# Dipole-count noise in threshold tuning

A layer of interface dipoles in a gate stack moves the threshold voltage. Two devices of the same design can hold different numbers of dipoles, and their thresholds then differ. The six problems below build the size of that scatter. At each **Predict** line, cover what follows and commit to an answer first.

**Premises and conventions**

- The gate stack is treated as a planar capacitor of area $A$. The coordinate $z$ runs from the gate to the channel.
- The threshold responds to the area-averaged voltage across the stack, so every dipole has the same weight wherever it sits.
- $p$ is the dipole component normal to the interface, positive when the positive end faces the gate. $\varepsilon$ is the absolute permittivity of the dipole layer.
- $\Delta V_t$ is the shift in one device, $V=\langle\Delta V_t\rangle$ is its mean over devices, and $\sigma$ is its standard deviation. Dipole count is the one source of scatter considered.

## Problem 1. What does one dipole do?

A dipole consists of a charge $+q$ at $z=x_1$ and a charge $-q$ at $z=x_1+d$, with $q,d>0$. Find its contribution $u$ to the threshold shift.

**Solution.** Spread each charge over the area, which gives sheets of density $\pm q/A$. At threshold the channel charge and the channel potential have fixed values, so the displacement field at the channel is fixed too.

**Predict:** in which part of the stack does the dipole change the field?

By Gauss's law, the change of the displacement at $z$ is minus the added charge per area lying between $z$ and the channel:

- for $z<x_1$ both sheets lie beyond $z$, and their sum is zero;
- for $x_1<z<x_1+d$ the negative sheet alone lies beyond $z$, so the displacement rises by $q/A$;
- for $z>x_1+d$ no added charge lies beyond $z$.

The field changes between the two charges and nowhere else. Integrating it from gate to channel gives the extra gate voltage needed to reach threshold:

$$u=\frac{q}{A}\,\frac{d}{\varepsilon}=\frac{p}{\varepsilon A},\qquad p=qd.$$

Reversing the dipole reverses the sign of $p$ and of $u$. The distance $x_1$ has dropped out, so the thickness of the layers between gate and dipole does not matter. For $n$ equal dipoles the contributions add:

$$\Delta V_t=nu .$$

## Problem 2. How much does the shift scatter?

The dipoles arrive independently with mean density $N$, and their number $n$ in area $A$ follows a Poisson distribution with mean $\mu=NA$. Express $\sigma$ through $V$, $N$ and $A$.

**Solution.** Since $u$ is the same for every dipole, the scatter of $\Delta V_t$ is the scatter of $n$ times $|u|$.

**Predict:** if $\mu$ grows fourfold at fixed $u$, by what factor does $\sigma$ grow?

The Poisson probabilities are $P_n=e^{-\mu}\mu^n/n!$. They give

$$\langle n(n-1)\rangle=\sum_{n\ge 2}e^{-\mu}\frac{\mu^n}{(n-2)!}=\mu^2 ,$$

and therefore

$$\operatorname{var}n=\langle n(n-1)\rangle+\langle n\rangle-\langle n\rangle^2=\mu^2+\mu-\mu^2=\mu .$$

Hence $\sigma=|u|\sqrt{\mu}$, which doubles when $\mu$ grows fourfold. The mean shift is $V=u\mu$, and eliminating $u$ yields

$$\boxed{\;\sigma=\frac{|V|}{\sqrt{NA}}\;}$$

At fixed $V$ and $N$, a device with a quarter of the area has twice the scatter.

## Problem 3. Few strong dipoles or many weak ones?

Two Poisson dipole layers give the same mean shift $V$ in the same area and with the same $\varepsilon$. The second has half the moment per dipole and twice the density. Which layer scatters less?

**Solution.**

**Predict:** does the smaller moment or the larger count decide, or do they cancel?

Write the variance as $\sigma^2=u^2\mu=|u|\,|u\mu|$. With the result of Problem 1 this becomes

$$\sigma^2=|V|\,|u|=\frac{|V|\,|p|}{\varepsilon A}.$$

Halving $|p|$ at fixed $V$ halves the variance, so the second layer has a scatter smaller by the factor $1/\sqrt2$. The two effects do not cancel: the count doubles, its standard deviation grows by $\sqrt2$, and each dipole counts half.

## Problem 4. What if the dipoles sit on a fixed lattice?

The interface offers $M=N_sA$ sites, where $N_s$ is the site density. Each site holds a dipole with probability $f$, with $0<f\le 1$, independently of the others. Find $\sigma$ in terms of the mean dipole density $N=fN_s$.

**Solution.** Here $f$ is the mean over devices, while the occupied fraction $n/M$ of one device fluctuates.

**Predict:** what must $\sigma$ be when $f=1$?

Let $X=1$ for an occupied site and $X=0$ for an empty one. Then $X^2=X$, and

$$\operatorname{var}X=\langle X^2\rangle-\langle X\rangle^2=f-f^2=f(1-f).$$

The sites are independent, so their variances add:

$$\operatorname{var}n=Mf(1-f)=NA\,(1-f).$$

Multiplying by $u^2=V^2/(NA)^2$ and taking the root gives

$$\boxed{\;\sigma=\frac{|V|}{\sqrt{NA}}\,\sqrt{1-f}\;}$$

At $f=1$ every device holds the same number $M$ of dipoles, and the scatter vanishes. In the limit $f\to0$ at fixed $N$, the Poisson result returns.

**Predict:** the lattice and the moment are now fixed and $f$ is raised from 0 to 1. Where is $\sigma$ largest?

With $u$ and $M$ fixed, $\sigma^2=u^2M f(1-f)$, and

$$f(1-f)=\tfrac14-\left(f-\tfrac12\right)^2 .$$

The maximum lies at $f=\tfrac12$. Beyond half filling, adding dipoles raises the magnitude of the mean shift and lowers its scatter.

Raising $f$ from 0 to 1 in $\sigma^2=u^2Mf(1-f)$, with $u$ and $M$ fixed, gives the lattice curve in the figure, drawn in units of $|u|\sqrt M$ beside the Poisson scatter for the same mean count $fM$. The two curves merge at small filling. The lattice scatter then peaks at $f=\tfrac12$ and falls to zero at full occupation, while the Poisson scatter keeps rising.

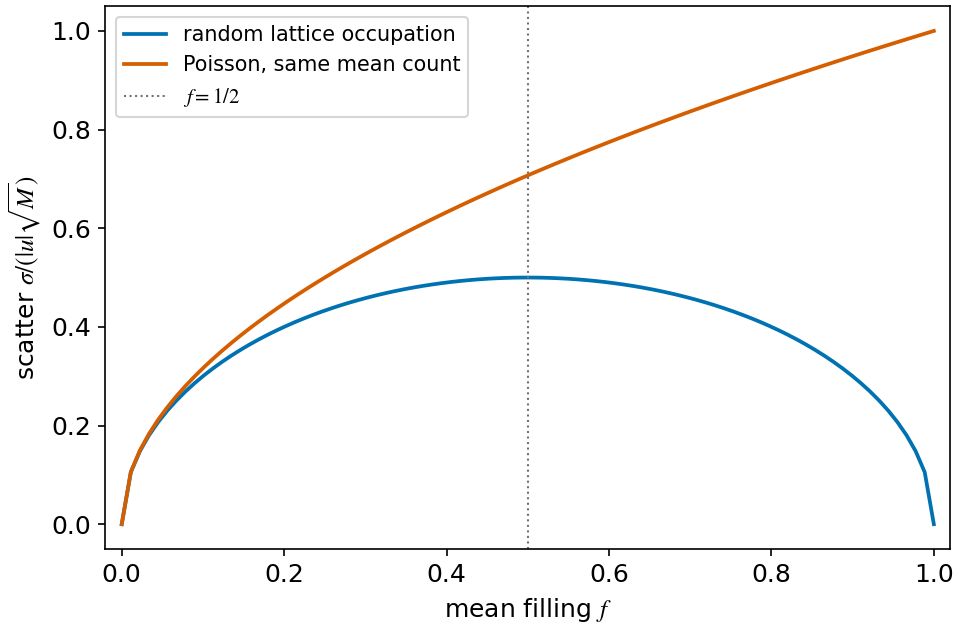

## Problem 5. Can opposing dipoles cancel the noise?

Two species give mean shifts $V_1>0$ and $V_2<0$, with mean densities $N_1$ and $N_2$. Find $\sigma$ (a) when their counts are independent, and (b) when both compete for the same $M$ sites, filling the fractions $f_1$ and $f_2$ with at most one dipole per site.

**Solution.**

**Predict:** if $V_1+V_2=0$, is the scatter zero?

**(a)** The shift is $\Delta V_t=n_1u_1+n_2u_2$, so the means add with their signs. For independent counts the variances add, and the squares remove the signs. For Poisson counts

$$\boxed{\;\sigma^2=\frac{V_1^2}{N_1A}+\frac{V_2^2}{N_2A}\;}$$

A zero net shift therefore still carries scatter. If each species occupies its own lattice, its term is multiplied by $1-f_i$.

**(b)** Sites remain independent of each other, but the two species on one site do not.

**Predict:** does the competition raise or lower $\sigma$ compared with separate lattices of the same size and filling?

Let $X_1$ and $X_2$ mark the occupation of one site by each species. They are never both 1, so $\langle X_1X_2\rangle=0$ and their covariance is $-f_1f_2$. Summed over the sites, it contributes

$$2u_1u_2(-Mf_1f_2)=-\frac{2V_1V_2}{M}$$

to the variance, because $V_i=Mf_iu_i$. The total is

$$\sigma^2=\frac{V_1^2(1-f_1)}{N_1A}+\frac{V_2^2(1-f_2)}{N_2A}-\frac{2V_1V_2}{M}.$$

For opposing dipoles $V_1V_2<0$, and the last term is positive. Competition raises the scatter: a site that gains a negative contribution in place of a positive one moves the threshold twice in the same direction.

## Problem 6. Al dipoles in a nanosheet

Al-related dipoles shift the threshold of a model nanosheet transistor by a mean of 50 mV. The dipole interface wraps around a sheet of width 20 nm and height 5 nm, over a gate length of 12 nm. The model assumes a dipole density of 5 × 10¹³ cm$^{-2}$, a site density of 2 × 10¹⁴ cm$^{-2}$ and a relative permittivity of 8 in the dipole layer. The four faces are unrolled into one planar area, with equal weight for dipoles at faces and corners.

(a) Find the scatter for Poisson counts and for random lattice occupation.

(b) A second species, with the same magnitude of moment but opposite orientation, adds a mean shift of −20 mV. Find the net shift and its scatter.

(c) Without the second species, what gate length brings the lattice scatter to 2 mV at unchanged perimeter, density, filling and mean shift?

**Solution.**

**(a)** The area is the perimeter times the gate length $L$:

$$A=2(w+h)L .$$

This is 600 nm², which holds a mean of 300 dipoles on 1200 sites. One dipole contributes 0.167 mV. By Problem 1 its moment is $p=\varepsilon Au$, or 2.12 debye in this model.

**Predict:** the filling is 0.250. By what factor does the lattice reduce the Poisson scatter?

The factor is $\sqrt{1-f}$, here 0.866. The Poisson scatter $|V|/\sqrt{NA}$ is 2.89 mV, and the lattice scatter is 2.50 mV.

**(b)** Equal moments make the counts proportional to the magnitudes of the shifts, so the second species has a mean count of 120. On the same site density its filling is 0.100.

**Predict:** the net shift falls to 30 mV. Does the scatter fall with it?

Problem 5 gives the answer for each kind of occupation:

| Occupation | $\sigma$, first species alone (mV) | $\sigma$, both species (mV) |
|---|---|---|
| Poisson, independent | 2.89 | 3.42 |
| Separate lattices | 2.50 | 3.04 |
| One shared lattice | 2.50 | 3.30 |

The scatter rises in every row although the net shift has fallen. Dividing the net shift by the root of the total count would give 1.46 mV, which is below the correct Poisson value because it lets the signs cancel before squaring.

**(c)** Solve the lattice result for the area at a target scatter $\sigma_0$, then divide by the perimeter:

$$L=\frac{V^2(1-f)}{2(w+h)\,N\,\sigma_0^2}.$$

**Predict:** must $L$ grow in proportion to $1/\sigma_0$ or to $1/\sigma_0^2$?

The square applies, because the variance falls as $1/A$. The required gate length is 18.8 nm. These values belong to the model with its assumed densities and permittivity.